\section{The Migdal self-energy from the $\mathbf k$-resolved Eliashberg function}

Under the premises below, the electron--phonon self-energy of a state $\mathbf k$ depends on the crystal through one non-negative function of one energy, $\alpha^2F_{\mathbf k}(\Omega)$. The aim is to derive the real and imaginary parts at finite temperature from the Hamiltonian, and to identify the linewidth.

\subsection{Premises and conventions}

Units with $\hbar=k_B=1$ are used until the numerical illustration, so that $T$, $\omega$ and $\Omega$ are energies. Electron energies $\varepsilon_{\mathbf k}$ and $\omega$ are measured from the chemical potential. The crystal has $N$ unit cells, and one band crosses the Fermi level. The Hamiltonian is
\begin{equation}
\begin{aligned}
H={}&\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\sum_{\mathbf q\nu}\omega_{\mathbf q\nu}\left(b^\dagger_{\mathbf q\nu}b_{\mathbf q\nu}+\tfrac12\right)\\
&+\frac1{\sqrt N}\sum_{\mathbf k\mathbf k'\nu\sigma}g_{\mathbf k'\mathbf k\nu}\,
c^\dagger_{\mathbf k'\sigma}c_{\mathbf k\sigma}A_{\mathbf q\nu},
\end{aligned}
\label{eq:H}
\end{equation}
with $\mathbf q=\mathbf k'-\mathbf k$, $A_{\mathbf q\nu}=b_{\mathbf q\nu}+b^\dagger_{-\mathbf q\nu}$ and $g_{\mathbf k\mathbf k'\nu}=g^*_{\mathbf k'\mathbf k\nu}$. The coupling conserves spin, so sums over final states $\mathbf k'$ run over the Brillouin zone for one spin.

The premises are these.
\begin{enumerate}
\item The phonons are harmonic, with given frequencies, and in equilibrium at temperature $T$.
\item The self-energy consists of the diagram with one phonon line, one internal dressed electron line and two bare vertices. This is the Migdal approximation.
\item Let $\mathbf k'$ be labelled by its energy $\varepsilon$ and its position $s$ on the surface of constant energy,
\begin{equation}
\frac1N\sum_{\mathbf k'}X_{\mathbf k'}=\int d\varepsilon\int ds\,\rho(\varepsilon,s)\,X(\varepsilon,s).
\label{eq:shell}
\end{equation}
The density $\rho$, the couplings, the phonon frequencies and the self-energy of the internal line are replaced by their values at $(0,s)$ for $-B<\varepsilon<B$, and $B\to\infty$ is taken.
\end{enumerate}

The $\mathbf k$-resolved Eliashberg function is
\begin{equation}
\alpha^2F_{\mathbf k}(\Omega)=\frac1N\sum_{\mathbf k'\nu}|g_{\mathbf k'\mathbf k\nu}|^2\,
\delta(\varepsilon_{\mathbf k'})\,\delta(\Omega-\omega_{\mathbf q\nu}).
\label{eq:a2F}
\end{equation}
It is dimensionless: $|g|^2$ is an energy squared and each delta function an inverse energy. It is assumed to vanish above a largest phonon energy, and $\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)/\Omega$ is assumed finite. All integrals over $\Omega$ run from $0$ to $\infty$. The occupation functions are $n(x)=1/(e^{x/T}-1)$ and $f(x)=1/(e^{x/T}+1)$.

\subsection{The self-energy at the Matsubara frequencies}

Define $G_{\mathbf k}(\tau)=-\langle T_\tau c_{\mathbf k\sigma}(\tau)c^\dagger_{\mathbf k\sigma}(0)\rangle$ and $D_{\mathbf q\nu}(\tau)=-\langle T_\tau A_{\mathbf q\nu}(\tau)A_{-\mathbf q\nu}(0)\rangle$. In the second-order term of $G$, the two equivalent assignments of the vertices cancel the factor $1/2!$. The three electron contractions give $(-G)^3$, the phonon contraction gives $-D$, and the definition of $G$ supplies one more minus sign. The product is $-G\,G\,G\,D\,|g|^2$. Removing the outer lines, and dressing the inner one by premise 2, gives
\begin{equation}
\Sigma_{\mathbf k}(\tau)=-\frac1N\sum_{\mathbf k'\nu}|g_{\mathbf k'\mathbf k\nu}|^2\,G_{\mathbf k'}(\tau)\,D_{\mathbf q\nu}(\tau).
\label{eq:sigtau}
\end{equation}

For $0<\tau<1/T$, the thermal averages of the phonon operators give
\begin{equation}
D_{\mathbf q\nu}(\tau)=-\left[(n+1)e^{-\omega_{\mathbf q\nu}\tau}+n\,e^{\omega_{\mathbf q\nu}\tau}\right],\qquad n=n(\omega_{\mathbf q\nu}).
\end{equation}
At a bosonic frequency $\nu_l=2\pi lT$ one has $e^{i\nu_l/T}=1$. Since $(n+1)(1-e^{-\omega_{\mathbf q\nu}/T})=1$ and $n(e^{\omega_{\mathbf q\nu}/T}-1)=1$, the Fourier integral is
\begin{equation}
\begin{aligned}
D_{\mathbf q\nu}(i\nu_l)&=-\left[\frac1{\omega_{\mathbf q\nu}-i\nu_l}+\frac1{\omega_{\mathbf q\nu}+i\nu_l}\right]\\
&=-\frac{2\omega_{\mathbf q\nu}}{\omega_{\mathbf q\nu}^2+\nu_l^2}.
\end{aligned}
\end{equation}
The product in Eq.~\eqref{eq:sigtau} becomes a convolution. With $\omega_n=(2n+1)\pi T$,
\begin{equation}
\Sigma_{\mathbf k}(i\omega_n)=T\sum_m\frac1N\sum_{\mathbf k'\nu}|g_{\mathbf k'\mathbf k\nu}|^2
\frac{2\omega_{\mathbf q\nu}}{\omega_{\mathbf q\nu}^2+(\omega_n-\omega_m)^2}\,G_{\mathbf k'}(i\omega_m).
\label{eq:mats}
\end{equation}

\subsection{The integral over electron energy}

Seek a solution in which $\Sigma_{\mathbf k'}(i\omega_m)=-i\eta_s(\omega_m)$, where $\eta_s$ is real, odd, and has the sign of $\omega_m$. Write $\tilde\omega_m=\omega_m+\eta_s(\omega_m)$. The energy integral at fixed $s$ is
\begin{equation}
\int_{-B}^{B}\frac{d\varepsilon}{i\tilde\omega_m-\varepsilon}
=-\int_{-B}^{B}d\varepsilon\,\frac{\varepsilon+i\tilde\omega_m}{\varepsilon^2+\tilde\omega_m^2}
=-2i\arctan\frac{B}{\tilde\omega_m},
\label{eq:energy}
\end{equation}
because the part odd in $\varepsilon$ vanishes.

This form of solution is consistent. Inserting Eq.~\eqref{eq:energy} in Eq.~\eqref{eq:mats} gives an imaginary, odd result. For $\omega_n>0$, the terms with $\omega_m$ and $-\omega_m$ combine to a positive $\eta$, since the phonon factor is larger at $|\omega_n-\omega_m|$ than at $\omega_n+\omega_m$ when $\omega_m>0$. The magnitude of the arctangent is at most $\pi/2$, so $|\eta|$ has a bound independent of $B$. The series converges absolutely under the same bound, and the limit $B\to\infty$ may be taken term by term. There the energy integral is $-i\pi\,\mathrm{sgn}\,\omega_m$: the self-energy of the internal line has dropped out. With Eqs.~\eqref{eq:shell} and \eqref{eq:a2F},
\begin{align}
\Sigma_{\mathbf k}(i\omega_n)&=-i\pi T\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)\,S_n(\Omega),
\label{eq:sigS}\\
S_n(\Omega)&=\sum_{m=-\infty}^{\infty}\frac{2\Omega\,\mathrm{sgn}\,\omega_m}{\Omega^2+(\omega_n-\omega_m)^2}.
\label{eq:S}
\end{align}

\subsection{The frequency sum}

Take $n\ge0$ and put $l=n-m$. The sign is positive for $l\le n$ and negative for $l\ge n+1$. The summand is otherwise even in $l$, so the terms with $l\le-n-1$ cancel those with $l\ge n+1$. A finite sum remains:
\begin{equation}
S_n(\Omega)=\sum_{l=-n}^{n}\frac{2\Omega}{\Omega^2+(2\pi Tl)^2}
=2\sum_{l=-n}^{n}\frac1{\Omega+2\pi iTl}.
\end{equation}
The second form follows by splitting each term into partial fractions and using the symmetry of the range. Let $a=\Omega/(2\pi T)$. Then $\Omega+2\pi iTl=2\pi iT(l-ia)$, and repeated use of $\psi(z+1)=\psi(z)+1/z$ for the digamma function gives
\begin{equation}
S_n=\frac1{i\pi T}\left[\psi(n+1-ia)-\psi(-n-ia)\right].
\end{equation}
The reflection formula $\psi(1-z)-\psi(z)=\pi\cot\pi z$ at $z=-n-ia$ yields
\begin{equation}
\psi(-n-ia)=\psi(n+1+ia)-i\pi\coth\pi a .
\end{equation}
Therefore
\begin{equation}
S_n=\frac1{i\pi T}\left[\psi(n+1-ia)-\psi(n+1+ia)+i\pi\coth\frac{\Omega}{2T}\right].
\label{eq:Sfinal}
\end{equation}

\subsection{Continuation to real energy}

In Eq.~\eqref{eq:Sfinal}, $n+1=\tfrac12+\omega_n/(2\pi T)$. Replacing $i\omega_n$ by a complex energy $z$ means replacing $\omega_n$ by $-iz$. Equation \eqref{eq:sigS} then becomes
\begin{equation}
\begin{aligned}
\Sigma_{\mathbf k}(z)=\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)\Big\{
&\psi\!\left(\tfrac12+i\tfrac{\Omega-z}{2\pi T}\right)
-\psi\!\left(\tfrac12-i\tfrac{\Omega+z}{2\pi T}\right)\\
&-i\pi\coth\frac{\Omega}{2T}\Big\}.
\end{aligned}
\label{eq:complex}
\end{equation}
For $\mathrm{Im}\,z\ge0$ both digamma arguments have real part at least $\tfrac12$, so no pole is met. For large $|z|$ the logarithmic growth of the two digamma functions cancels. Equation \eqref{eq:complex} is therefore analytic and bounded in the upper half-plane. By Carlson's theorem, two functions with these properties that agree at all $i\omega_n$ with $n\ge0$ are identical. Equation \eqref{eq:complex} is thus the retarded self-energy, and $z$ may be set to the real energy $\omega$.

\paragraph{Imaginary part.} Use $\mathrm{Im}\,\psi(\tfrac12+iy)=\tfrac{\pi}{2}\tanh\pi y$ for real $y$. Then
\begin{equation}
\begin{aligned}
\mathrm{Im}\,\Sigma_{\mathbf k}(\omega,T)=-\pi\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)\Big[
&\coth\frac{\Omega}{2T}-\frac12\tanh\frac{\Omega+\omega}{2T}\\
&-\frac12\tanh\frac{\Omega-\omega}{2T}\Big].
\end{aligned}
\label{eq:imtanh}
\end{equation}
Since $\coth(x/2T)=1+2n(x)$ and $\tanh(x/2T)=1-2f(x)$, this is
\begin{equation}
\boxed{\begin{aligned}
\mathrm{Im}\,\Sigma_{\mathbf k}(\omega,T)=-\pi\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)
\big[&2n(\Omega)+f(\Omega+\omega)\\
&+f(\Omega-\omega)\big].
\end{aligned}}
\label{eq:im}
\end{equation}

\paragraph{Real part.} For real $y$, $\psi(\tfrac12-iy)$ is the complex conjugate of $\psi(\tfrac12+iy)$, so the two have the same real part. Hence
\begin{equation}
\boxed{\begin{aligned}
\mathrm{Re}\,\Sigma_{\mathbf k}(\omega,T)=\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)\,\mathrm{Re}\Big[
&\psi\!\left(\tfrac12+i\tfrac{\Omega-\omega}{2\pi T}\right)\\
&-\psi\!\left(\tfrac12+i\tfrac{\Omega+\omega}{2\pi T}\right)\Big].
\end{aligned}}
\label{eq:re}
\end{equation}
The imaginary part is even in $\omega$ and the real part is odd.

\subsection{Temperature as an average over energy}

As $|y|\to\infty$, $\mathrm{Re}\,\psi(\tfrac12+iy)-\ln|y|\to0$. The limit $T\to0$ of Eq.~\eqref{eq:re} is
\begin{equation}
\mathrm{Re}\,\Sigma_{\mathbf k}(\omega,0)=\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)\,
\ln\left|\frac{\Omega-\omega}{\Omega+\omega}\right| .
\label{eq:zeroT}
\end{equation}
The result at finite $T$ is a thermal average of this one. To show it, consider, for $\mathrm{Im}\,z>0$,
\begin{equation}
L(z)=\int_{-\infty}^{\infty}d\varepsilon\,[-f'(\varepsilon)]\ln[-i(z-\varepsilon)].
\end{equation}
Its derivative is the integral of $-f'(\varepsilon)/(z-\varepsilon)$. Close the contour in the lower half-plane, where $-f'$ has double poles $-T/(\varepsilon-i\omega_m)^2$ with $m<0$. Each residue is $-T/(z-i\omega_m)^2$, and the clockwise contour supplies $-2\pi i$:
\begin{equation}
\begin{aligned}
L'(z)&=2\pi iT\sum_{j=0}^{\infty}\frac1{[z+i(2j+1)\pi T]^2}\\
&=-\frac{i}{2\pi T}\,\psi'\!\left(\tfrac12-\tfrac{iz}{2\pi T}\right).
\end{aligned}
\end{equation}
The last step uses $\psi'(u)=\sum_{j\ge0}(j+u)^{-2}$. Integration gives $L(z)=\psi(\tfrac12-iz/2\pi T)+\ln2\pi T$, where the constant follows from the common logarithmic behaviour at large $|z|$. Taking real parts at $z=\omega-\Omega$ and $z=\omega+\Omega$, and subtracting, turns Eq.~\eqref{eq:re} into
\begin{equation}
\mathrm{Re}\,\Sigma_{\mathbf k}(\omega,T)=\int_{-\infty}^{\infty}d\varepsilon\,[-f'(\varepsilon)]\,
\mathrm{Re}\,\Sigma_{\mathbf k}(\omega-\varepsilon,0),
\end{equation}
for an $\alpha^2F_{\mathbf k}$ independent of temperature.

\subsection{Linewidth at fixed energy and at fixed $\mathbf k$}

Define
\begin{equation}
\Gamma_{\mathbf k}(\omega,T)=2\left|\mathrm{Im}\,\Sigma_{\mathbf k}(\omega,T)\right| .
\end{equation}
The spectral function $A_{\mathbf k}=-\pi^{-1}\,\mathrm{Im}\,(\omega-\varepsilon_{\mathbf k}-\Sigma_{\mathbf k})^{-1}$ is
\begin{equation}
A_{\mathbf k}(\omega)=\frac1\pi\,
\frac{\Gamma_{\mathbf k}/2}{(\omega-\varepsilon_{\mathbf k}-\mathrm{Re}\,\Sigma_{\mathbf k})^2+(\Gamma_{\mathbf k}/2)^2}.
\label{eq:A}
\end{equation}
At fixed $\omega$, along a cut on which $\Sigma_{\mathbf k}$ does not vary with $\varepsilon_{\mathbf k}$, this is a Lorentzian in $\varepsilon_{\mathbf k}$ with full width at half maximum $\Gamma_{\mathbf k}$. In this sense $\Gamma_{\mathbf k}$ is the linewidth.

The identity $f(\Omega-\omega)=1-f(\omega-\Omega)$ separates the processes in Eq.~\eqref{eq:im}:
\begin{equation}
\begin{aligned}
\Gamma_{\mathbf k}=2\pi\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)\big\{&[n(\Omega)+1-f(\omega-\Omega)]\\
&+[n(\Omega)+f(\omega+\Omega)]\big\}.
\end{aligned}
\end{equation}
The first bracket equals $(n+1)(1-f)+nf$ with $f=f(\omega-\Omega)$: an electron leaves the state by emission, or enters it by absorption. The second equals $n(1-f)+(n+1)f$ with $f=f(\omega+\Omega)$: an electron leaves by absorption, or enters by emission. The linewidth is the sum of the golden-rule rates for emptying and for filling the state.

At fixed $\mathbf k$ the width in $\omega$ also involves the slope of the real part. Differentiating Eq.~\eqref{eq:re} at $\omega=0$ gives
\begin{equation}
\begin{aligned}
\lambda_{\mathbf k}(T)&\equiv-\left.\frac{\partial\,\mathrm{Re}\,\Sigma_{\mathbf k}}{\partial\omega}\right|_{\omega=0}\\
&=-\frac1{\pi T}\int d\Omega\,\alpha^2F_{\mathbf k}(\Omega)\,
\mathrm{Im}\,\psi'\!\left(\tfrac12+\tfrac{i\Omega}{2\pi T}\right).
\end{aligned}
\label{eq:lamT}
\end{equation}
Since $\psi'(\tfrac12+iy)$ approaches $1/(iy)$ for large $y$, the limit $T\to0$ is
\begin{equation}
\lambda_{\mathbf k}=2\int d\Omega\,\frac{\alpha^2F_{\mathbf k}(\Omega)}{\Omega}.
\label{eq:lam}
\end{equation}
For a state with $\varepsilon_{\mathbf k}=0$, expand the self-energy in Eq.~\eqref{eq:A} to first order in $\omega$. The imaginary part has no linear term because it is even. The denominator becomes $[1+\lambda_{\mathbf k}(T)]^2\omega^2+[\Gamma_{\mathbf k}(0,T)/2]^2$. The full width in energy within this linear expansion is
\begin{equation}
\Delta\omega_{\mathbf k}=\frac{\Gamma_{\mathbf k}(0,T)}{1+\lambda_{\mathbf k}(T)}.
\label{eq:edc}
\end{equation}

\subsection{Illustration: a Debye model for aluminium}

Consider fcc aluminium at $77$~K. The compiled Debye temperature is $\Theta=428$~K (listed by Wikipedia, temperature not stated). The cutoff of the model is $\Omega_D=k_B\Theta=36.9$~meV. The Eliashberg function is assumed to have the Debye form
\begin{equation}
\alpha^2F_{\mathbf k}(\Omega)=\lambda\left(\frac{\Omega}{\Omega_D}\right)^2\quad(0<\Omega<\Omega_D),
\end{equation}
and to vanish above $\Omega_D$. Equation \eqref{eq:lam} gives $\lambda_{\mathbf k}=\lambda$, so the prefactor is the coupling strength at zero temperature. Its value is assumed to be $\lambda=0.4$. The results below belong to this model.

Let $x=\Omega/\Omega_D$, $w=\omega/\Omega_D$ and $t=T/\Theta=0.180$, with $T$ now in kelvin. Equations \eqref{eq:imtanh} and \eqref{eq:re} become
\begin{align}
\Gamma&=2\pi\lambda\Omega_D\int_0^1dx\,x^2\Big[\coth\frac{x}{2t}
-\frac12\tanh\frac{x+w}{2t}\notag\\
&\hspace{8em}-\frac12\tanh\frac{x-w}{2t}\Big],\\
\mathrm{Re}\,\Sigma&=\lambda\Omega_D\int_0^1dx\,x^2\,\mathrm{Re}\Big[
\psi\!\left(\tfrac12+i\tfrac{x-w}{2\pi t}\right)
-\psi\!\left(\tfrac12+i\tfrac{x+w}{2\pi t}\right)\Big].
\end{align}
At the Fermi level, $\coth y-\tanh y=2/\sinh2y$ reduces the first integral to
\begin{equation}
\Gamma(0,T)=4\pi\lambda\Omega_D\int_0^1dx\,\frac{x^2}{\sinh(x/t)}=4.18\ \text{meV}.
\end{equation}
Numerical integration gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$\omega/\Omega_D$ & $\omega$ (meV) & $\mathrm{Re}\,\Sigma$ (meV) & $\Gamma$ (meV)\\
\hline
$0$ & $0$ & $0$ & $4.18$\\
$1/2$ & $18.4$ & $-7.62$ & $9.90$\\
$1$ & $36.9$ & $-9.73$ & $25.7$\\
$2$ & $73.8$ & $-4.10$ & $33.3$\\
\hline
\end{tabular}
\end{center}

Among these energies, the shift is largest in magnitude at $\omega=\Omega_D$, while the linewidth rises from each entry to the next. Equation \eqref{eq:lamT} gives $\lambda(T)=0.433$. At the Fermi level, the linewidth at fixed energy is $4.18$~meV when expressed in $\varepsilon_{\mathbf k}$, and Eq.~\eqref{eq:edc} gives $2.91$~meV for the width in $\omega$ at fixed $\mathbf k$.

How do the linewidth and the shift vary with energy, and what does temperature change? The figure shows $\Gamma$ and $\mathrm{Re}\,\Sigma$ against $\omega/\Omega_D$ at $10$~K and $77$~K, with $\lambda=0.4$ and $\Theta=428$~K held fixed. At the lower temperature the linewidth stops rising abruptly at $\Omega_D$, where the magnitude of the shift drops steeply; at the higher one both features are rounded, and the linewidth at the Fermi level is no longer close to zero.

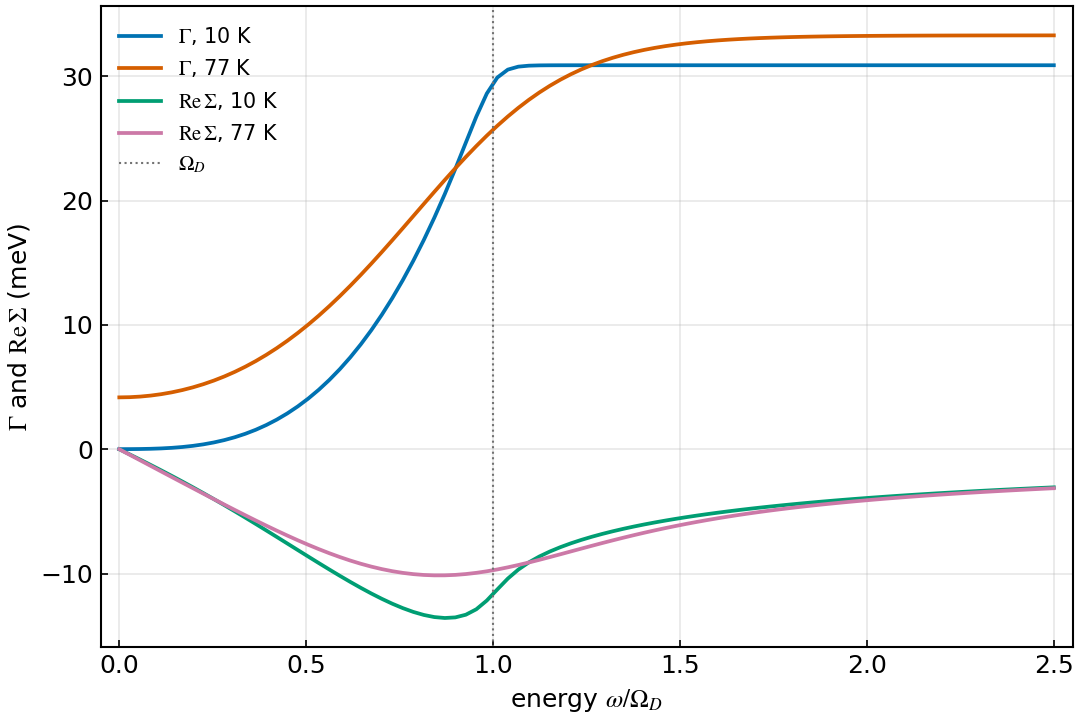

